Appendix. Gilbert linewidth in field-swept ferromagnetic resonance

A.1 Model and conventions

A ferromagnetic film is uniformly magnetised, with magnetisation Mₛm, where m is a unit vector and Mₛ is constant. SI units are used and fields are written as flux densities, so that a static field H along z enters as B = μ₀H. The motion obeys the Landau–Lifshitz–Gilbert equation,

ṁ = −γ m × Bₑ + α m × ṁ.   (A1)

A dot denotes a time derivative, γ > 0 is the magnitude of the gyromagnetic ratio in rad s⁻¹ T⁻¹, and the Gilbert constant α > 0 is a scalar that does not depend on the field. The effective field is Bₑ = −∂E/∂m, where E is the energy density divided by Mₛ.

The z axis is a symmetry axis in the following sense: the anisotropy energy, including the shape term, is stationary when m points along z. That direction is then an equilibrium at every B. The x and y axes are the principal axes of the curvature of the anisotropy energy there, and the components of m along them are m₁ and m₂. To second order the z component is 1 − (m₁² + m₂²)/2, so that, up to a constant,

E = ½(B₁m₁² + B₂m₂²) − β₁m₁ − β₂m₂,
B₁ = B + D₁,   B₂ = B + D₂.   (A2)

The constants D₁ and D₂ are the curvatures of the anisotropy energy, and β = (β₁, β₂) is a uniform transverse microwave field. The sweep is confined to the stable range, in which both stiffness fields B₁ and B₂ are positive.

The response is taken to first order in β. Unless another polarisation is stated, the drive lies along a principal axis, which is called x: β₁ = β₀ cos ωt and β₂ = 0. The absorbed power per unit volume is the cycle average

P = Mₛ⟨β·ṁ⟩.   (A3)

In a field sweep ω and β₀ are fixed, and ΔH is the full width at half maximum of P as a function of H. With the abbreviations B₀ = ω/γ and δ = αB₀, the result to be derived is

μ₀ΔH = 2δ = 2αω/γ.   (A4)

It holds to leading order in α and contains neither D₁ nor D₂, which fix the ellipticity of the precession.

A.2 First derivation: spectral decomposition of the susceptibility

To first order, m = (m₁, m₂, 1) and Bₑ = (β₁ − D₁m₁, β₂ − D₂m₂, B). The transverse components of (A1) become

ṁ₁ + αṁ₂ = −γ(B₂m₂ − β₂),
ṁ₂ − αṁ₁ = γ(B₁m₁ − β₁).   (A5)

Without a drive, solutions proportional to exp(st) require

(1 + α²)s² + αγ(B₁ + B₂)s + γ²B₁B₂ = 0.   (A6)

In the stable range all three coefficients are positive. Both roots therefore have negative real parts, and the driven motion settles into a periodic state.

Write the transverse vectors in that state as Re[m̃ exp(−iωt)] and Re[β̃ exp(−iωt)]. Equations (A5) turn into

(B₁ − iδ)m̃₁ + iB₀m̃₂ = β̃₁,
−iB₀m̃₁ + (B₂ − iδ)m̃₂ = β̃₂.

In matrix form, with I the unit matrix and N listed by rows,

Km̃ = β̃,   K = (B − iδ)I + N,   N = [(D₁, iB₀), (−iB₀, D₂)].   (A7)

The matrix N is Hermitian and contains neither B nor α. The swept field and the damping enter together, as the complex number B − iδ multiplying the unit matrix. The orthonormal eigenvectors of N therefore diagonalise K at every point of the sweep.

Define

D = (D₁ + D₂)/2,   d = (D₂ − D₁)/2,   S = √(d² + B₀²),   Bᵣ = S − D.   (A8)

The eigenvalues of N are D − S = −Bᵣ and D + S = 2S − Bᵣ. At B = Bᵣ the stiffness fields are S − d and S + d. Both are positive and their product is B₀², which is the Kittel condition ω² = γ²B₁B₂. Put ε = (S − d)/B₀ = B₀/(S + d). Then B₁ = εB₀ and B₂ = B₀/ε at Bᵣ, and 2S = B₀(ε + 1/ε). The normalised eigenvectors, in the order of the eigenvalues above, are

u = (1, iε)/√(1 + ε²),   v = (iε, 1)/√(1 + ε²).   (A9)

The vector u describes the motion m₁ ∝ cos ωt, m₂ ∝ ε sin ωt. Thus ε is the ratio of the y axis to the x axis of the precession ellipse, and ε = 1 is circular precession.

With the detuning ξ = B − Bᵣ, and a dagger for the conjugate transpose, the spectral theorem gives

K⁻¹ = uu†/(ξ − iδ) + vv†/(ξ + 2S − iδ).   (A10)

The susceptibility tensor is μ₀MₛK⁻¹. The average in (A3) equals (ω/2) Im(β̃†m̃), and hence

P = (Mₛωδ/2) [ |u†β̃|²/(ξ² + δ²) + |v†β̃|²/((ξ + 2S)² + δ²) ].   (A11)

No expansion in α has been made. The absorption is a sum of two Lorentzians in B, with weights that are constant along the sweep and with the same half width δ. The first is the resonance at Bᵣ. The second is centred at B = −D − S, where B₁ = −S − d is negative. Its centre lies outside the stable range, and it contributes a tail inside that range.

The resonant term falls to half its height at ξ = ±δ, so its full width is 2δ, which is (A4). The stiffness fields at these two points are εB₀ ± δ and B₀/ε ± δ. Both points lie in the stable range if

α < min(ε, 1/ε).   (A12)

A drive with β̃ proportional to u does not couple to v. For that polarisation (A4) holds without correction at any α that satisfies (A12).

For the linear drive along x, (A11) reads

P = [Mₛωβ₀²δ/(2(1 + ε²))] [ 1/(ξ² + δ²) + ε²/((ξ + 2S)² + δ²) ].   (A13)

To find the effect of the tail on the width, put w = ξ/δ, η = δ/(2S) = αε/(1 + ε²) and q = ε²η². The second bracket of (A13), multiplied by δ², is

1/(1 + w²) + q/((1 + ηw)² + η²) = 1/(1 + w²) + q − 2qηw + O(α⁴)

for w of order one. Its maximum is 1 + q + O(α⁴). To the same order the half-maximum points obey

1/(1 + w²) = (1 − q)/2 + 2qηw.

The left side has the value ½ and the slopes ∓½ at w = ±1, so the solutions are w = ±(1 + q) − 4qη. The common shift cancels in their difference, leaving

μ₀ΔH = (2αω/γ)[1 + q + O(α⁴)],   q = α²ε⁴/(1 + ε²)².   (A14)

The ellipticity thus first enters the width of the total absorption through the relative correction q, which is smaller than α² for every ε.

A.3 Second derivation: averaging in action and angle

The second route follows the slow evolution of a nearly free orbit in time. It starts from a Lagrangian and a Rayleigh dissipation function, both per unit volume and divided by Mₛ:

L = (m₁ṁ₂ − m₂ṁ₁)/(2γ) − E,   R = α(ṁ₁² + ṁ₂²)/(2γ).   (A15)

Each coordinate X obeys d(∂L/∂Ẋ)/dt − ∂L/∂X + ∂R/∂Ẋ = 0. For X = m₁ and X = m₂ these are the equations (A5), so (A15) describes the same magnet. The first term of L is linear in the velocities and does no work. Energy is dissipated at the rate 2MₛR per unit volume, and in a periodic state P = 2Mₛ⟨R⟩.

Without damping and drive, the equations are ṁ₁ = −γB₂m₂ and ṁ₂ = γB₁m₁. The orbits are ellipses of axis ratio √(B₁/B₂), traversed at the angular frequency ω₀ = γ√(B₁B₂). Across the stable range ω₀ rises monotonically from zero without bound, so there is one field Bᵣ at which ω₀ = ω. Let ε be the axis ratio at that field and let ξ = B − Bᵣ. Then B₁ = εB₀ + ξ and B₂ = B₀/ε + ξ.

With this fixed ε, introduce an action J and an angle φ by

m₁ = √(2γJ/ε) cos φ,   m₂ = √(2γJε) sin φ.   (A16)

A curve of constant J is an ellipse of area 2πγJ. Substitution in (A15) and (A2) gives

L = J dφ/dt − E,   E = ωJ + (ξ/2)(m₁² + m₂²) − β₀m₁ cos ωt.   (A17)

For the rest of this section m denotes the pair (m₁, m₂). The Lagrange equations for φ and J are

dJ/dt = −∂E/∂φ − (α/γ) ṁ·∂m/∂φ,
dφ/dt = ∂E/∂J + (α/γ) ṁ·∂m/∂J.   (A18)

Detuning, damping and drive are now treated as small perturbations of the motion J = constant, dφ/dt = ω. Write φ = ωt − ψ, where ψ is the phase lag behind the drive. In first-order averaging, ṁ is replaced by ω ∂m/∂φ in the damping terms, and the right sides of (A18) are averaged over one cycle at fixed J and ψ.

Two averages of (A16) are needed, and they are equal:

⟨m₁² + m₂²⟩ = ⟨|∂m/∂φ|²⟩ = 2γJk,   k = (ε + 1/ε)/2.   (A19)

They are equal because ∂m/∂φ is the vector m a quarter of a cycle later. The first average sets the Zeeman energy of the detuning, kγξJ, and so adds kγξ to dφ/dt. The second sets the damping term of dJ/dt, which is −2kαωJ. The detuning term of dJ/dt and the damping term of dφ/dt are both proportional to the derivative of m₁² + m₂² with respect to φ, and they average to zero. The drive terms follow from ⟨cos ωt cos φ⟩ = ½ cos ψ and ⟨cos ωt sin φ⟩ = −½ sin ψ. Altogether,

dJ/dt = −2kαωJ + (β₀/2)√(2γJ/ε) sin ψ,
dψ/dt = −kγξ + (β₀/2)√(γ/(2εJ)) cos ψ.   (A20)

The variable Z = √(2γJ/ε) exp(iψ) combines the amplitude of m₁ with its phase lag. It reduces (A20) to one linear equation,

dZ/dt = −k(αω + iγξ)Z + iγβ₀/(2ε).   (A21)

With the drive switched off, (A21) gives the decay rate Γ of the amplitude and the rate at which the free frequency is tuned by the field, both at Bᵣ:

Γ = kαω,   dω₀/dB = kγ.   (A22)

With the drive on, Z relaxes to a stationary value. Since 2εk = 1 + ε², that value is

Z = β₀/[(1 + ε²)(ξ − iδ)].

By (A15) and (A19) the dissipated power is P = 2Mₛkαω²J. Inserting J = ε|Z|²/(2γ) gives

P = Mₛωβ₀²δ/[2(1 + ε²)(ξ² + δ²)].   (A23)

This Lorentzian falls to half its height where the frequency detuning kγξ equals ±Γ. Its full width is therefore

μ₀ΔH = 2Γ/(dω₀/dB) = 2kαω/(kγ) = 2αω/γ,

which is again (A4). Equation (A23) also agrees with the resonant term of (A13) in position and height.

The cancellation of k has a geometric reason. At a given area, an elongated orbit has a larger mean square velocity than a circular one, and so it decays faster by the factor k ≥ 1. By (A19) its mean square tilt away from z is larger by the same factor, and so its frequency is k times more sensitive to the field. The field width is the ratio of these two effects.

A.4 A model film

Consider a model film standing for the Heusler-alloy free layer of a magnetic tunnel junction, driven at ω/2π = 20 GHz. Its assumed parameters are μ₀Mₛ = 1.2 T, a g factor of 2.0 and α = 0.004; all results below belong to this model. With γ equal to g times the Bohr magneton divided by ħ, one has γ/2π = 27.99 GHz/T and B₀ = 0.7145 T. Equation (A4) gives μ₀ΔH = 5.716 mT.

Let mₙ be the component of m along the film normal. The shape anisotropy of an extended film contributes μ₀Mₛmₙ²/2 to E. Three configurations give three different ellipticities.

(a) The field lies in the plane and y is the normal, so that D₁ = 0 and D₂ = μ₀Mₛ.

(b) The geometry is that of (a), with an added perpendicular anisotropy −Bₐmₙ²/2 of assumed strength Bₐ = 0.8 T. Then D₁ = 0 and D₂ = μ₀Mₛ − Bₐ.

(c) The film of (a) is magnetised along its normal, so that D₁ = D₂ = −μ₀Mₛ.

Inverting K directly, without its eigenvectors, gives the absorption for the drive along x in the form

P = (Mₛωβ₀²δ/2)(B₂² + δ² + B₀²)/[(B₁B₂ − δ² − B₀²)² + δ²(B₁ + B₂)²].   (A24)

The widths in the table come from locating the maximum and the two half-maximum points of (A24) numerically. The last column is their relative excess over 2αω/γ.

Case | Bᵣ (T) | ε | k | 1/Γ (ns) | μ₀ΔH (mT) | Relative excess
(a) | 0.333 | 0.466 | 1.31 | 1.52 | 5.716 | 5.1 × 10⁻⁷
(b) | 0.542 | 0.759 | 1.04 | 1.92 | 5.716 | 2.1 × 10⁻⁶
(c) | 1.91 | 1 | 1 | 1.99 | 5.716 | 4.0 × 10⁻⁶

The resonance field and the decay time change from case to case, while the widths agree to the figures shown. The excesses match the values of q from (A14), which are 5.1 × 10⁻⁷, 2.1 × 10⁻⁶ and 4.0 × 10⁻⁶. In case (a), dividing 2Γ by γ in place of the slope kγ would give 7.46 mT, too large by the factor k.

The detuning ξ = B − Bᵣ is varied in the figure, which shows the absorption (A24) for the three cases at ω/2π = 20 GHz and α = 0.004, in units of Mₛωβ₀²/(2δ). The ellipticity sets the peak height, which to leading order is 1/(1 + ε²) in these units: 0.82 in (a), 0.63 in (b) and 0.50 in (c). To the same order, each line falls to half its own height at the same marked detunings, ξ = ±δ = ±2.86 mT.

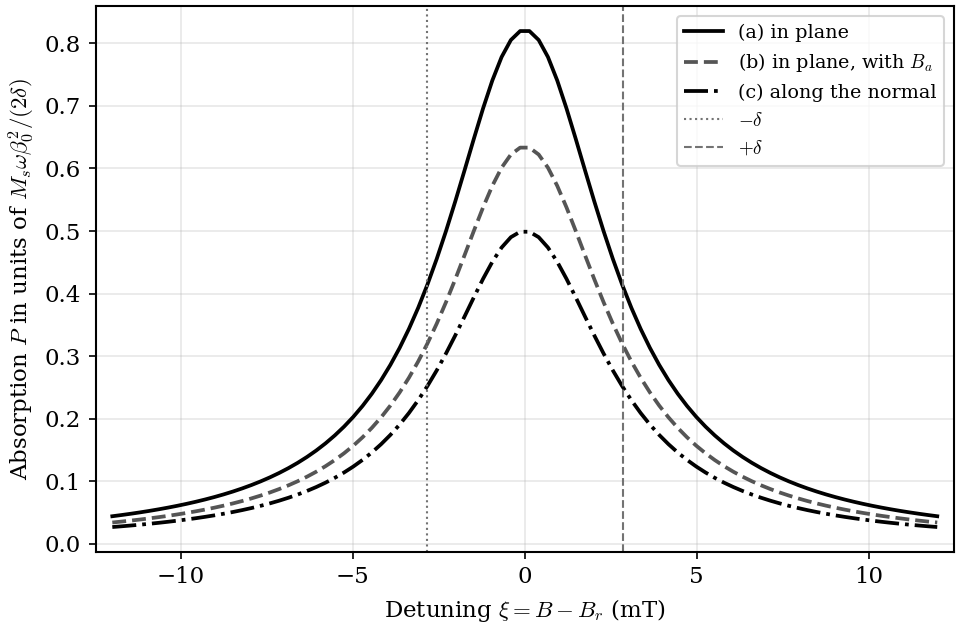

Two other measures of width follow from the Lorentzian (A23). The half width at half maximum is δ = 2.86 mT. The extrema of dP/dB lie at ξ = ±δ/√3, so the peak-to-peak width of the derivative is 2δ/√3 = 3.30 mT.

A.5 What each route assumes

Both routes take a single uniform magnetisation of fixed length, with the Gilbert term as its sole loss. Both work to first order in the drive, so the width is that of the limit β₀ → 0, and both hold the frequency and amplitude of the drive fixed during the sweep. Both take the equilibrium to be stable and parallel to the field across the line, with D₁ and D₂ independent of B. This last premise makes a change of field add the same amount to both stiffness fields. It appears as the term BI in (A7) and as the term (ξ/2)(m₁² + m₂²) in (A17).

The first route rests on the structure of K: the field and the damping multiply the unit matrix, and the remainder is Hermitian. It needs no small parameter to reach (A11), and (A12) suffices for the resonant term to have the full width 2δ within the stable range. Small α is used at a single step, the expansion (A14), which passes from the resonant term to the total absorption under a linear drive.

The second route rests on a separation of time scales. The amplitude and the phase lag must change little in one cycle, which by (A21) means kα ≪ 1 and kγ|ξ| ≪ ω. For |ξ| of order δ the two conditions coincide. Since 2k > max(ε, 1/ε), the inequality kα < ½ already implies (A12). In the model film the largest value of kα is 0.00522. Being of first order, the averaging yields neither the tail in (A13) nor the factor 1/(1 + α²) by which the decay rate of the oscillating solutions of (A6) at Bᵣ differs from Γ.

The second route also shows what the premise of a scalar α contributes. Replace R by (α₁ṁ₁² + α₂ṁ₂²)/(2γ), with both constants small in the sense just stated. The damping term of dφ/dt still averages to zero, and that of dJ/dt becomes −ωJ(α₁/ε + α₂ε). The decay rate is then Γ = ω(α₁/ε + α₂ε)/2, while dω₀/dB remains kγ. Hence

μ₀ΔH = (2ω/γ)(α₁ + ε²α₂)/(1 + ε²).   (A25)

This width is independent of the ellipticity precisely when α₁ = α₂, and it then reduces to 2αω/γ.